APPENDIX: BURIAL OF AN INTERFACIAL NITROGEN PEAK DURING REOXIDATION

Conventions and premises

A planar silicon dioxide film of thickness x₀ covers silicon. Its lowest part, of thickness w ≤ x₀, is nitrided, and the nitrogen concentration peaks at the lower face of this part. That face is the marker plane. At time t = 0 it coincides with the silicon surface, and reoxidation in O₂ begins. The thickness of oxide formed between the marker and the silicon after time t is d(t), with d(0) = 0. This is the burial distance. Depth z is measured from the outer oxide surface towards the silicon.

The following premises hold throughout.

(i) Nitrogen is immobile in the oxide and is not removed. The old oxide keeps its thickness.
(ii) O₂ diffuses through the film and reacts at the silicon surface, where nitrogen-free oxide forms. All volume change is taken up along the surface normal.
(iii) The O₂ diffusivity is D in the new oxide and in the un-nitrided part of the old oxide, and D_N in the nitrided part. The solubility of O₂ is the same in all three, so its concentration is continuous.
(iv) The outer surface is in equilibrium with the gas, with dissolved concentration C*. Transport is quasi-steady: at each instant one flux F crosses the whole film.
(v) The interface reaction is of first order, F = kCᵢ, where Cᵢ is the O₂ concentration at the silicon. The temperature is constant, and k, D and D_N do not change with time.

PROBLEM 1. Position of the marker

Find the depth of the marker below the outer surface, its distance from the silicon, and its displacement relative to the unoxidized crystal.

Solution

By premise (ii), new oxide is inserted between the marker and the silicon. The material between the outer surface and the marker is the old oxide, whose thickness is unchanged by premise (i). Therefore

  depth of marker = x₀,
  distance from marker to silicon = d,
  total oxide thickness x = x₀ + d.

For the crystal frame, let n_ox and n_Si be the numbers of silicon atoms per unit volume of oxide and of silicon. If a silicon thickness s is consumed, conservation of silicon gives n_Si s = n_ox d, so s = σd with σ = n_ox/n_Si.

Take the original silicon surface as the origin and count outward positions as positive. The silicon surface is then at −σd, the marker at (1 − σ)d and the outer surface at x₀ + (1 − σ)d. The last two positions differ by x₀, which confirms the constant depth. The marker and the outer surface move together, while the silicon surface recedes from both.

The same argument applies to every plane of the old oxide. A nitrogen profile c₀(z) therefore stays c₀(z) as a function of depth. As a function of the distance y from the silicon it becomes c₀(x₀ + d − y) for d ≤ y ≤ x₀ + d, and it is zero for 0 ≤ y < d.

PROBLEM 2. Oxidant flux through the nitrided stack

Find F when the marker is buried by d.

Solution

Fick's first law gives the concentration drop across each layer as the flux times thickness over diffusivity. From the outside inwards the drops are

  un-nitrided old oxide: F(x₀ − w)/D,
  nitrided layer: Fw/D_N,
  new oxide: Fd/D.

The concentration left at the silicon is Cᵢ = F/k. The three drops and Cᵢ add up to C*, so

  F = C* / [(x₀ − w)/D + w/D_N + d/D + 1/k].

Separating the nitrided layer into ordinary oxide and an excess resistance gives

  (x₀ − w)/D + w/D_N = x₀/D + w(1/D_N − 1/D).

The excess term does not contain d. It acts in series with the interface reaction and can be combined with it. Define

  A = 2D/k + 2w(D/D_N − 1).

The flux then takes the form

  F = 2DC* / (A + 2x₀ + 2d).  (1)

Thus A belongs to the nitrided stack: it contains the reaction term A₀ = 2D/k and the excess resistance of the nitrided layer. The ordinary resistance of the full thickness x₀ is carried by the separate term 2x₀.

PROBLEM 3. The burial law

Let N be the number of O₂ molecules incorporated per unit volume of new oxide. Derive d(t).

Solution

In a time dt the flux supplies F dt molecules per unit area, and these form a thickness dd of oxide. Hence N dd/dt = F. With B = 2DC*/N, equation (1) gives

  dd/dt = B / (A + 2x₀ + 2d).  (2)

Separating the variables and integrating from d = 0 at t = 0 gives

  ∫₀ᵈ (A + 2x₀ + 2u) du = Bt,
  d² + (A + 2x₀)d = Bt.  (3)

For t > 0 the product of the two roots of this quadratic is −Bt, which is negative. One root is therefore positive, and it is the burial distance:

  d = { −(A + 2x₀) + √[(A + 2x₀)² + 4Bt] } / 2.  (4)

At t = 0 the root equals zero, as required. The coefficient B contains the diffusivity D of the newly formed oxide. The diffusivity D_N of the nitrided layer enters through A.

Equation (3) can also be written for the total thickness. Substituting d = x − x₀ gives

  x² + Ax = x₀² + Ax₀ + Bt,

which is the linear-parabolic law with initial thickness x₀.

PROBLEM 4. Bounds and limits

Write S = A + 2x₀, and take S > 0. Find simple bounds on d, and its behaviour at short and long times.

Solution

Equation (3) reads d(S + d) = Bt, or

  d = Bt/(S + d).  (5)

Since d > 0 for t > 0, the right side is smaller than Bt/S. This gives the upper bound d < Bt/S. Replacing d in the denominator of (5) by this larger value lowers the fraction, so

  Bt/(S + Bt/S) < d < Bt/S.  (6)

The ratio of the lower to the upper bound is 1/(1 + Bt/S²). It tends to 1 as t → 0, and burial is then linear in time, d → Bt/S. Expanding (4) to the next order gives

  d = Bt/S − (Bt)²/S³ + …

For long times, subtract √(Bt) from (4):

  d − √(Bt) = −S/2 + {√(S² + 4Bt) − 2√(Bt)}/2.

The brace equals S²/[√(S² + 4Bt) + 2√(Bt)], which tends to zero. Hence d − √(Bt) → −S/2. The old oxide, the reaction and the nitrided layer together leave a constant lag behind the parabola √(Bt).

PROBLEM 5. Pressure and nitridation

The O₂ is an ideal gas that dissolves molecularly according to Henry's law, C* = Hp. The quantities H, k, D, D_N and N are independent of the pressure p. Find how d depends on p and on the excess resistance of the nitrided layer.

Solution

The coefficient A does not contain C*, so it is independent of p. The coefficient B is proportional to C*, so

  B(p) = B₁ p/p₁,  (7)

where B₁ is its value at a reference pressure p₁. In (4), pressure and time enter through the product pt. A given burial distance L is reached after

  t_L = L(L + S)/B,  (8)

and this time is inversely proportional to p.

At fixed time, raise the pressure by a factor m > 1, and let the burial distance change from d₁ to d_m. Equation (5) gives

  d_m/d₁ = m(S + d₁)/(S + d_m).

Equation (4) increases with B, so d_m > d₁ and the ratio is smaller than m. The burial distance grows with pressure, but less than proportionally.

For the effect of nitridation, differentiate (3) with respect to A at fixed x₀, B and t:

  (S + 2d) ∂d/∂A + d = 0,
  ∂d/∂A = −d/(S + 2d).  (9)

The derivative is negative for t > 0. If D_N < D, the excess term in A is positive and the nitrided layer slows its own burial.

PROBLEM 6. High-pressure reoxidation of a thin nitrided oxide

A nitrided oxide of thickness x₀ = 5 nm is reoxidized in O₂ at p = 10 atm for t = 300 s. Consider a model stack with these assumed parameters: reaction term A₀ = 200 nm, parabolic coefficient B₁ = 1.5 nm²/s at p₁ = 1 atm, nitrided thickness w = 1 nm, and diffusivity ratio D/D_N = 50. Find the burial distance and the position of the peak in the film. Compare the result with reoxidation at p₁ and with a stack that has no excess resistance. Find also when the peak lies midway between the outer surface and the silicon.

Solution

The excess resistance contributes 2w(D/D_N − 1) = 98 nm. The coefficients are therefore

  A = A₀ + 2w(D/D_N − 1) = 298 nm,
  S = A + 2x₀ = 308 nm,
  B = B₁ p/p₁ = 15 nm²/s,
  Bt = 4500 nm².

Equation (4) gives the burial distance

  d = 14.0 nm.

The bounds (6) are 13.95 nm and 14.61 nm, and d lies between them.

The total oxide thickness is x₀ + d = 19.0 nm. The nitrogen peak remains 5 nm below the outer surface and is now separated from the silicon by d. Its depth is the fraction x₀/(x₀ + d) = 0.263 of the film thickness, whereas this fraction was 1 at the start.

At p₁ and for the same time, the model gives a burial distance of 1.45 nm. The pressure ratio is 10, while the burial distances have the ratio 9.61. The latter is smaller, as Problem 5 requires.

With D_N = D the excess resistance vanishes and A = A₀. At the high pressure and for the same time, the burial distance would then be 19.6 nm. The assumed nitrided layer thus reduces burial by 5.62 nm.

The peak is at mid-film when d = x₀. Setting L = x₀ in (8) gives

  t_mid = x₀(A + 3x₀)/B = 104 s.

After this time the peak is farther from the silicon than from the outer surface. The chosen reoxidation lasts longer than t_mid, so the peak ends in the outer half of the film.

The burial distance d is plotted against the reoxidation time t for the model stack at 10 atm and at 1 atm, and for a stack with D_N = D at 10 atm, with x₀ = 5 nm, w = 1 nm, A₀ = 200 nm and B₁ = 1.5 nm²/s held fixed. Both curves at the higher pressure cross the line d = x₀, the one without excess resistance first. At 1 atm the curve stays below this line throughout, so the peak remains in the inner half of the film.

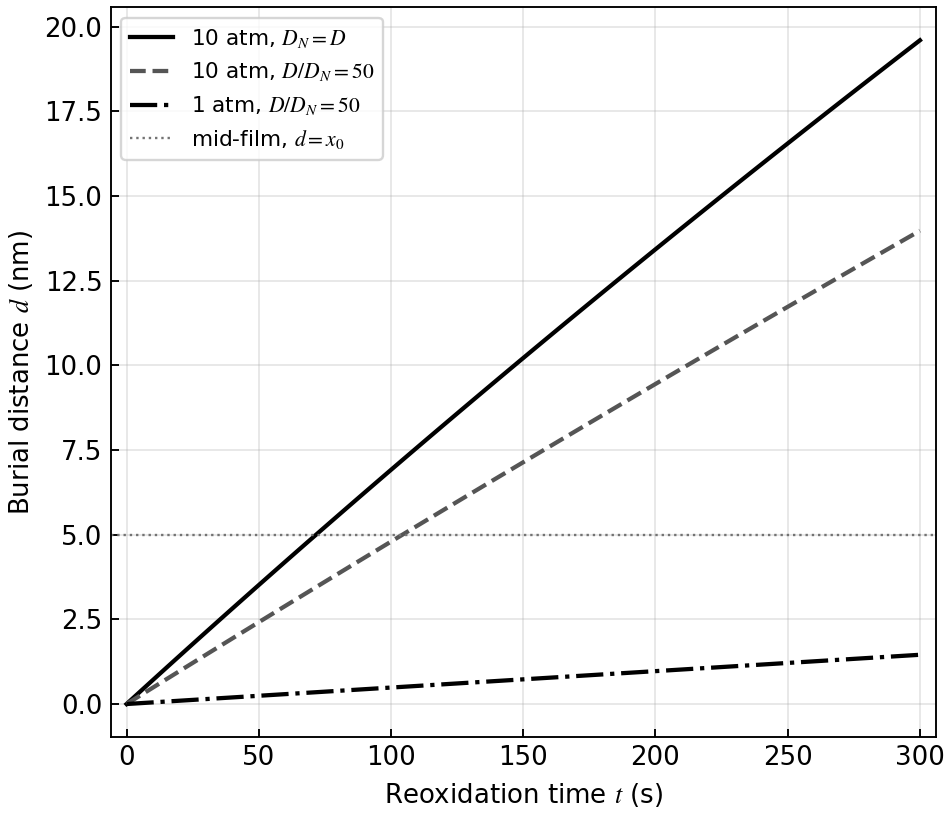

These values belong to the model stack with the assumed parameters. The burial law (4) and the constant marker depth x₀ follow from premises (i) to (v).